# Total π energy and delocalisation energy of Hückel chains and rings

The Hückel levels of a uniform chain or ring are cosines of equally spaced angles, so their sum over the occupied orbitals can be done in closed form. This page derives the sums, their limit for large molecules, and the vanishing delocalisation energy of cyclobutadiene.

## Premises and conventions

1. The molecule has an even number $N$ of equivalent carbon sites, each carrying one $p$ orbital. These orbitals are taken to be orthonormal.
2. The one-electron Hamiltonian has the element $\alpha$ on every site, the element $\beta<0$ between bonded neighbours, and zero elsewhere. The same $\alpha$ and $\beta$ apply to all molecules compared, including ethylene.
3. In a chain ($N\ge 2$), site $r$ is bonded to site $r+1$ for $r=1,\dots,N-1$. A ring ($N\ge 4$) has one further bond, between sites $N$ and $1$.
4. The molecule is neutral, with $N$ π electrons. The electrons are independent, each orbital holds at most two, and the total π energy $E_\pi$ is the lowest sum of orbital energies that this allows.

The results hold under these four premises. By premise 2 the Hamiltonian matrix is $H=\alpha\mathbf 1+\beta A$, where $A_{rs}=1$ for bonded sites and $0$ otherwise. An eigenvector of $A$ with eigenvalue $x$ is therefore an orbital of energy

$$\varepsilon=\alpha+x\beta .$$

Because $\beta$ is negative, the orbitals fill in order of decreasing $x$. Orbitals with $x>0$ are called bonding, those with $x=0$ nonbonding, and those with $x<0$ antibonding. With occupation numbers $\nu_k$ that add up to $N$,

$$E_\pi=N\alpha+\beta W,\qquad W=\sum_k \nu_k x_k . \tag{1}$$

The pure number $W$ is the π energy in units of $\beta$, measured from $N\alpha$.

**The reference.** For ethylene, $A$ is the $2\times2$ matrix with zeros on the diagonal and ones off it. Its eigenvalues are $x=\pm1$, and two electrons in the bonding orbital give $W=2$. A set of $N/2$ separate ethylenes has the same number of sites and electrons as our molecule, and its energy is $E_{\rm ref}=N\alpha+N\beta$. We define the delocalisation energy as

$$E_{\rm deloc}=E_{\rm ref}-E_\pi=|\beta|\,D,\qquad D=W-N . \tag{2}$$

The parameter $\alpha$ cancels. With this sign convention, a positive $D$ means that the molecule lies below the separate ethylenes.

## A cosine sum

One identity serves for all three cases below. The addition formula for the sine gives

$$2\sin\frac{\theta}{2}\,\cos k\theta=\sin\left[\left(k+\tfrac12\right)\theta\right]-\sin\left[\left(k-\tfrac12\right)\theta\right].$$

When this is summed from $k=1$ to $m$, the intermediate terms on the right cancel in pairs and leave $\sin[(m+\tfrac12)\theta]-\sin(\theta/2)$. Dividing by $\sin(\theta/2)$, which is nonzero for $0<\theta<2\pi$, and adding $1$ gives

$$S_m(\theta)\equiv\sum_{k=-m}^{m}\cos k\theta=1+2\sum_{k=1}^{m}\cos k\theta=\frac{\sin\left[(m+\frac12)\theta\right]}{\sin(\theta/2)} . \tag{3}$$

## Chains

Written for the coefficient $c_r$ on site $r$, the eigenvalue equation of $A$ is

$$c_{r-1}+c_{r+1}=x\,c_r . \tag{4}$$

The end sites have one neighbour each. They obey the same equation if we set $c_0=c_{N+1}=0$.

The trial form $c_r=\sin r\theta$ meets the condition $c_0=0$. Since $\sin(r-1)\theta+\sin(r+1)\theta=2\cos\theta\,\sin r\theta$, it solves (4) with $x=2\cos\theta$. The condition at the other end, $\sin(N+1)\theta=0$, restricts $\theta$ to multiples of $\pi/(N+1)$:

$$x_k=2\cos\frac{k\pi}{N+1},\qquad k=1,\dots,N .$$

The cosine decreases strictly between $0$ and $\pi$, so these $N$ eigenvalues are distinct and make up the whole spectrum. They decrease with $k$, and the $N$ electrons doubly occupy $k=1,\dots,N/2$. Hence

$$W_{\rm chain}=4\sum_{k=1}^{N/2}\cos\frac{k\pi}{N+1}=2\left[S_{N/2}\!\left(\frac{\pi}{N+1}\right)-1\right].$$

The angle in the numerator of (3) is $\frac{N+1}{2}\cdot\frac{\pi}{N+1}=\frac{\pi}{2}$, whose sine is $1$. Therefore

$$\boxed{W_{\rm chain}=2\left[\csc\frac{\pi}{2N+2}-1\right]} \tag{5}$$

For $N=2$ this gives $2[\csc(\pi/6)-1]=2$, the ethylene value found above.

## Rings

In a ring, (4) holds on every site with the periodic condition $c_{r+N}=c_r$. The trial form $c_r=e^{ir\theta}$ again gives $x=2\cos\theta$, and periodicity requires $e^{iN\theta}=1$. Thus

$$x_k=2\cos\frac{2\pi k}{N},\qquad k=-\frac N2+1,\dots,\frac N2 .$$

The overlap of two of these vectors with different $k$ is a geometric series that sums to zero, so the $N$ vectors are orthogonal and complete. The levels $k=0$ and $k=N/2$ are single, and the others form degenerate pairs $\pm k$. An orbital is bonding when $|k|<N/4$. The filling therefore depends on whether $N/4$ is an integer, which splits the even rings into two families, each with $n=1,2,\dots$

### Rings with $N=4n+2$

The bonding orbitals are $k=-n,\dots,n$. There are $2n+1=N/2$ of them, so they take all the electrons and form a closed shell:

$$W_{4n+2}=4\sum_{k=-n}^{n}\cos\frac{2\pi k}{N}=4S_n\!\left(\frac{2\pi}{N}\right)=\frac{4\sin[(2n+1)\pi/N]}{\sin(\pi/N)} .$$

Since $2n+1=N/2$, the sine in the numerator is $1$, and

$$\boxed{W_{4n+2}=4\csc\frac{\pi}{N}} \tag{6}$$

### Rings with $N=4n$

The bonding orbitals are $k=-(n-1),\dots,n-1$, and they hold $4n-2$ electrons. The remaining two electrons enter the pair $k=\pm n$, for which $x=2\cos(\pi/2)=0$. These two contribute nothing to $W$, however they are distributed over the pair and whatever their spins. So

$$W_{4n}=4S_{n-1}\!\left(\frac{2\pi}{N}\right)=\frac{4\sin[(2n-1)\pi/N]}{\sin(\pi/N)} .$$

Now $(2n-1)\pi/N=\pi/2-\pi/N$, so the sine in the numerator equals $\cos(\pi/N)$, and

$$\boxed{W_{4n}=4\cot\frac{\pi}{N}} \tag{7}$$

By (2), subtracting $N$ from (5), (6) or (7) gives the delocalisation energy in units of $|\beta|$.

## The limit of large molecules

For small $u$, $\csc u=1/u+u/6+O(u^3)$ and $\cot u=1/u-u/3+O(u^3)$. Inserting $u=\pi/(2N+2)$ for the chain and $u=\pi/N$ for the rings gives

$$W_{\rm chain}=\frac{4N}{\pi}-\left(2-\frac4\pi\right)+\frac{\pi}{6(N+1)}+O(N^{-3}),$$

$$W_{4n+2}=\frac{4N}{\pi}+\frac{2\pi}{3N}+O(N^{-3}),$$

$$W_{4n}=\frac{4N}{\pi}-\frac{4\pi}{3N}+O(N^{-3}).$$

The chain has a constant term, the contribution of its two ends, which the rings lack. The leading term is the same in all three cases, so

$$\lim_{N\to\infty}\frac WN=\frac4\pi,\qquad \lim_{N\to\infty}\frac DN=\frac4\pi-1 . \tag{8}$$

The limiting delocalisation energy is 0.273 $|\beta|$ per atom.

The two ring families approach this limit from opposite sides. With $u=\pi/N$, equations (6) and (7) read

$$\frac{D_{4n+2}}{N}=\frac4\pi\,\frac{u}{\sin u}-1,\qquad \frac{D_{4n}}{N}=\frac4\pi\,\frac{u}{\tan u}-1 .$$

For $0<u<\pi/2$ we have $\sin u<u<\tan u$. Every $(4n+2)$-ring therefore has more delocalisation energy per atom than the limit (8), and every $4n$-ring has less. Moreover,

$$\frac{d}{du}\,\frac{u}{\tan u}=\frac{\sin u\cos u-u}{\sin^2u}<0,$$

so $D_{4n}/N$ rises strictly with $N$. It starts at $N=4$, where $\tan u=1$ and $D=0$. Among the even rings, the four-membered one thus has zero delocalisation energy and all the others have a positive one.

Compared with the chains, both ring families approach the limit (8) quickly, their deviation falling as $1/N^2$ while that of the chains, which comes from the two ends, falls only as $1/N$. The figure shows $D/N$ from (5), (6) and (7) as continuous curves in $N$, of which only the even values belonging to each family describe molecules. The $(4n+2)$-rings approach 0.273 from above, the $4n$-rings and the chains from below.

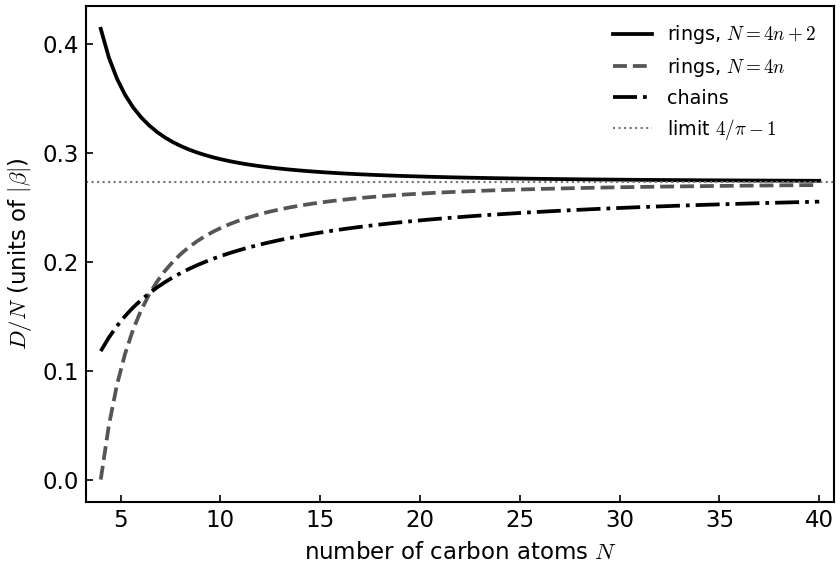

## Why the four-membered ring gains nothing

To see how the zero arises, relax premise 2 for this section and build the ring from two ethylenes. Keep the element $\beta$ on bonds 1–2 and 3–4, and put $t\beta$ on bonds 2–3 and 4–1, with $0\le t\le1$:

$$A(t)=\begin{pmatrix}0&1&0&t\\1&0&t&0\\0&t&0&1\\t&0&1&0\end{pmatrix}.$$

Multiplication confirms the following eigenvectors and eigenvalues.

| Coefficients $(c_1,c_2,c_3,c_4)$ | $x$ |
|---|---|
| $\frac12(1,1,1,1)$ | $1+t$ |
| $\frac12(1,1,-1,-1)$ | $1-t$ |
| $\frac12(1,-1,-1,1)$ | $-(1-t)$ |
| $\frac12(1,-1,1,-1)$ | $-(1+t)$ |

The first two orbitals are the sum and the difference of the two ethylene bonding orbitals. No antibonding orbital mixes in, because the two new bonds contribute $+t/2$ and $-t/2$ to the element of $A(t)$ between the bonding orbital of one ethylene and the antibonding orbital of the other. One filled level falls by as much as the other rises:

$$W=2(1+t)+2(1-t)=4 .$$

This holds all the way from separate ethylenes at $t=0$ to the uniform ring at $t=1$.

## Numerical illustration: cyclobutadiene

Model cyclobutadiene as the uniform ring with $N=4$, using the assumed parameters $\alpha$ = −6 eV and $\beta$ = −2.5 eV. The energies below belong to this model.

The ring spectrum is $x=2,0,0,-2$. It gives a bonding level at -11.00 eV with two electrons, a nonbonding pair at -6.00 eV with two electrons between them, and an empty antibonding level at -1.00 eV. The occupied levels add up to -34.00 eV, in agreement with (1) and (7), which give $W=4\cot(\pi/4)=4$ and $E_\pi=4\alpha+4\beta$.

The open chain with the same four sites is butadiene. With $\sin(\pi/10)=(\sqrt5-1)/4$, equation (5) gives $W=2\sqrt5$.

| System | $W$ | $E_\pi$ (eV) | $E_{\rm deloc}$ (eV) |
|---|---|---|---|
| Two ethylenes | 4 | -34.00 | 0 |
| Butadiene | 4.472 | -35.18 | 1.18 |
| Cyclobutadiene | 4 | -34.00 | 0 |

Joining two ethylenes by one bond lowers the π energy by 1.18 eV. Closing the ring with a second bond raises it by the same 1.18 eV, and cyclobutadiene is left with zero delocalisation energy.